# Scan averaging of stage vibration: placement error and blur

A sinusoidal stage error acts on a scanned exposure in two ways. Its mean over the exposure of a wafer point displaces the printed dose profile, and its spread about that mean widens the profile. I derive both from the dose integral.

## Premises and conventions

Let $y$ be the scan direction, $x$ the cross-scan direction in the wafer plane, and $z$ the depth in the resist. My premises are:

1. The image is displaced rigidly along $x$, relative to its intended place on the wafer, by
$$e(t)=A\sin(2\pi f t+\varphi),\qquad A>0,\ f>0 .$$
Positive $e$ means displacement towards $+x$. The displacement is the same at every depth.
2. The scan speed $v$ is constant, and the slit has height $h$ along $y$, straight edges parallel to $x$ and uniform irradiance. Every point at a given $y$ is then exposed at constant strength for a time $T=h/v$, in a window centred on $t_0(y)$.
3. The absorbed dose rate is linear in irradiance, and the resist's absorption does not change during exposure.
4. The feature is an isolated line parallel to $y$. Its static absorbed-rate profile $q(x,z)\ge 0$ has a finite, nonzero integral $Q(z)$ over $x$, a centroid $x_q(z)$ and a finite variance $\sigma_q^2(z)$.
5. The reference layer lies at the static centroid. Overlay is the position of the present layer minus that of the reference layer, so here it equals the vibration-induced centroid shift.

I write a bar for the mean over the exposure window and angle brackets for the mean over a uniformly distributed vibration phase.

## From stage motion to dose profile

The dose at a point is the time integral of the displaced rate profile:

$$D(x,z)=\int_{t_0-T/2}^{t_0+T/2} q\big(x-e(t),z\big)\,dt .$$

Integrating over $x$ gives the total $QT$, because a displacement leaves the integral of $q$ unchanged. For the first moment I substitute $x=x'+e(t)$:

$$\frac{1}{QT}\int xD\,dx=\frac1T\int_{t_0-T/2}^{t_0+T/2}\big[x_q+e(t)\big]dt=x_q+M,\qquad M=\overline{e}.$$

So $M$ is the placement error. For the variance about this new centroid, the same substitution gives

$$\sigma_D^2=\frac{1}{QT}\int_{t_0-T/2}^{t_0+T/2}\!dt\int dx'\,\big[(x'-x_q)+(e(t)-M)\big]^2q(x',z).$$

The cross term vanishes because $\int(x'-x_q)\,q\,dx'=0$. The two squares remain:

$$\sigma_D^2(z)=\sigma_q^2(z)+V,\qquad V=\overline{(e-M)^2}=\overline{e^2}-M^2 .$$

The fading variance $V$ therefore adds to the static variance. Neither $M$ nor $V$ depends on depth, even where $\sigma_q$ does.

## Placement error

I measure time from the window centre, $\tau=t-t_0$, and define

$$\theta=2\pi f t_0+\varphi,\qquad u=\pi fT,\qquad S=\frac{\sin u}{u}.$$

Then

$$M=\frac AT\int_{-T/2}^{T/2}\big[\sin\theta\cos(2\pi f\tau)+\cos\theta\sin(2\pi f\tau)\big]d\tau .$$

The second term is odd in $\tau$ and integrates to zero. The first uses

$$\int_{-T/2}^{T/2}\cos(2\pi f\tau)\,d\tau=\frac{\sin(\pi fT)}{\pi f}=TS,$$

so that

$$M(\theta)=A\,S\sin\theta .$$

Since $|\sin\theta|$ reaches 1, the placement error amplitude is

$$\boxed{M_0=A\left|\frac{\sin(\pi fT)}{\pi fT}\right|}$$

## Fading variance at one wafer position

With $\sin^2\alpha=(1-\cos2\alpha)/2$, the mean square displacement is

$$\overline{e^2}=\frac{A^2}{2}\left[1-\frac1T\int_{-T/2}^{T/2}\cos(4\pi f\tau+2\theta)\,d\tau\right].$$

The part of the cosine that is odd in $\tau$ again drops out, leaving

$$\overline{e^2}=\frac{A^2}{2}\left[1-\frac{\sin2u}{2u}\cos2\theta\right]
=\frac{A^2}{2}\big[1-S\cos u\cos2\theta\big].$$

I subtract $M^2=A^2S^2(1-\cos2\theta)/2$ and collect terms:

$$V(\theta)=\frac{A^2}{2}\Big[1-S^2+S\,(S-\cos u)\cos2\theta\Big].$$

The local blur thus depends on the vibration phase at which the point crosses the slit centre.

## Phase average

For uniform $\theta$, $\langle\cos2\theta\rangle=0$. Hence

$$\boxed{\langle V\rangle=\frac{A^2}{2}\left[1-\left(\frac{\sin(\pi fT)}{\pi fT}\right)^2\right]}$$

This average can also be taken along the wafer. At constant speed $t_0$ changes by $\Delta y/v$ in magnitude over a distance $\Delta y$, so $\theta$ runs through one full cycle over the length $v/f$. A mean over that length is a phase average.

The placement error has mean square $\langle M^2\rangle=A^2S^2/2$. Adding the two results gives

$$\langle M^2\rangle+\langle V\rangle=\frac{A^2}{2}.$$

Scan averaging divides the mean square vibration between overlay and blur; it does not reduce the sum.

## How the division changes with exposure time

For short exposures, $S=1-u^2/6+O(u^4)$. Therefore $M_0\to A$, while

$$\langle V\rangle=\frac{A^2u^2}{6}+O(u^4).$$

For $0<u<\pi$, that is $0<fT<1$, I differentiate:

$$\frac{dS}{du}=\frac{u\cos u-\sin u}{u^2}.$$

The numerator is zero at $u=0$ and has derivative $-u\sin u<0$, so it is negative throughout the interval. Two consequences follow:

- $S$ falls steadily from 1 to 0. A longer exposure moves mean square vibration from overlay into blur.
- $S>\cos u$, and $S>0$, so the coefficient of $\cos2\theta$ in $V(\theta)$ is positive. Blur is largest where the placement error is zero and smallest where its magnitude is greatest.

Setting $\cos2\theta=\pm1$ gives the local extremes in this interval:

$$V_{\max}=\frac{A^2}{2}(1-S\cos u),\qquad
V_{\min}=\frac{A^2}{2}(1+S\cos u-2S^2).$$

When $fT$ is a positive integer, $S=0$. The placement error then vanishes at every phase, and $V=A^2/2$ everywhere.

The plot below shows the phase averages $\langle M^2\rangle$ (placement error) and $\langle V\rangle$ (blur), each divided by their constant sum $A^2/2$, against the number of vibration cycles per exposure. The two shares are equal at $fT=$ 0.443, and beyond that blur takes the larger one. Past $fT=1$ the placement error returns between the integers, but only as a small share.

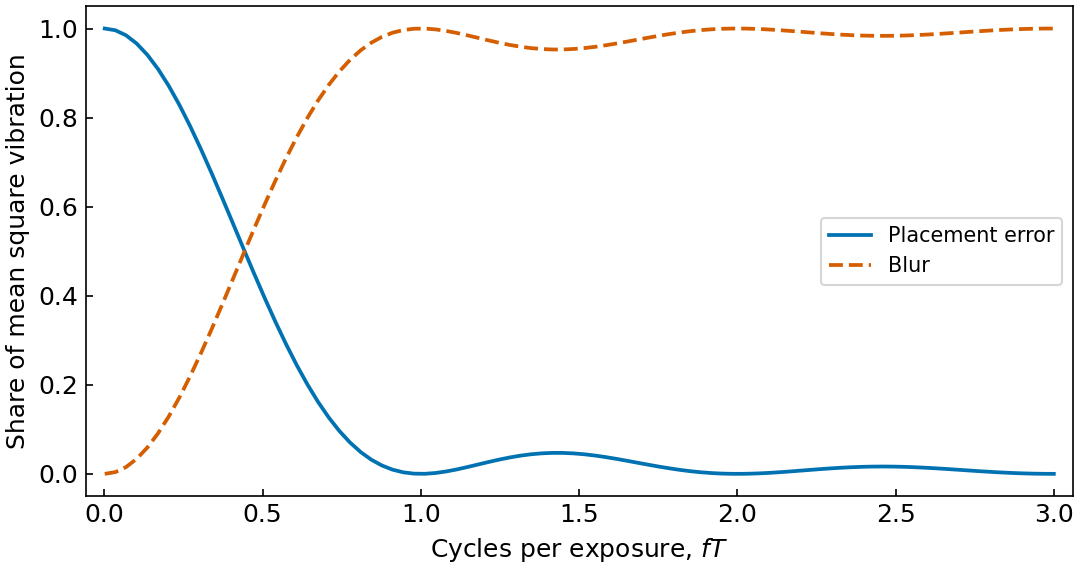

## Illustration: a slow, high-dose scan of thick resist

I take a vibration at 20 Hz, an open-area incident dose of 0.2 J/cm², a slit irradiance of 5 W/cm² and a slit height of 8 mm. The model has an assumed vibration amplitude of 30 nm. I also assume static rms profile widths of 60 nm near the top of the resist and 90 nm near the bottom.

The exposure time is dose divided by irradiance:

$$T=\frac{D_{\rm inc}}{I_{\rm slit}},$$

which gives 40 ms. The scan speed $h/T$ is 200 mm/s, and one vibration cycle spans 10 mm on the wafer.

The number of cycles per exposure is $fT=$ 0.800, which lies below 1. The averaging factor is $S=$ 0.234. The boxed formulas then give:

| Quantity | Value (nm) |
|---|---:|
| Placement error amplitude, $M_0$ | 7.02 |
| Rms placement error, $\sqrt{\langle M^2\rangle}$ | 4.96 |
| Phase-averaged rms blur, $\sqrt{\langle V\rangle}$ | 20.6 |
| Largest local rms blur, $\sqrt{V_{\max}}$ | 23.1 |
| Smallest local rms blur, $\sqrt{V_{\min}}$ | 17.8 |

In this model most of the mean square vibration goes into blur.

To find its effect through the resist, I add $\langle V\rangle$ to each static variance. The phase-averaged rms profile width becomes 63.4 nm near the top and 92.3 nm near the bottom. The added variance is the same at both depths, but the increase in width,

$$\sqrt{\sigma_q^2+\langle V\rangle}-\sigma_q=\frac{\langle V\rangle}{\sqrt{\sigma_q^2+\langle V\rangle}+\sigma_q},$$

falls as $\sigma_q$ grows. It is 3.45 nm near the top and 2.33 nm near the bottom, while the placement error is common to both depths.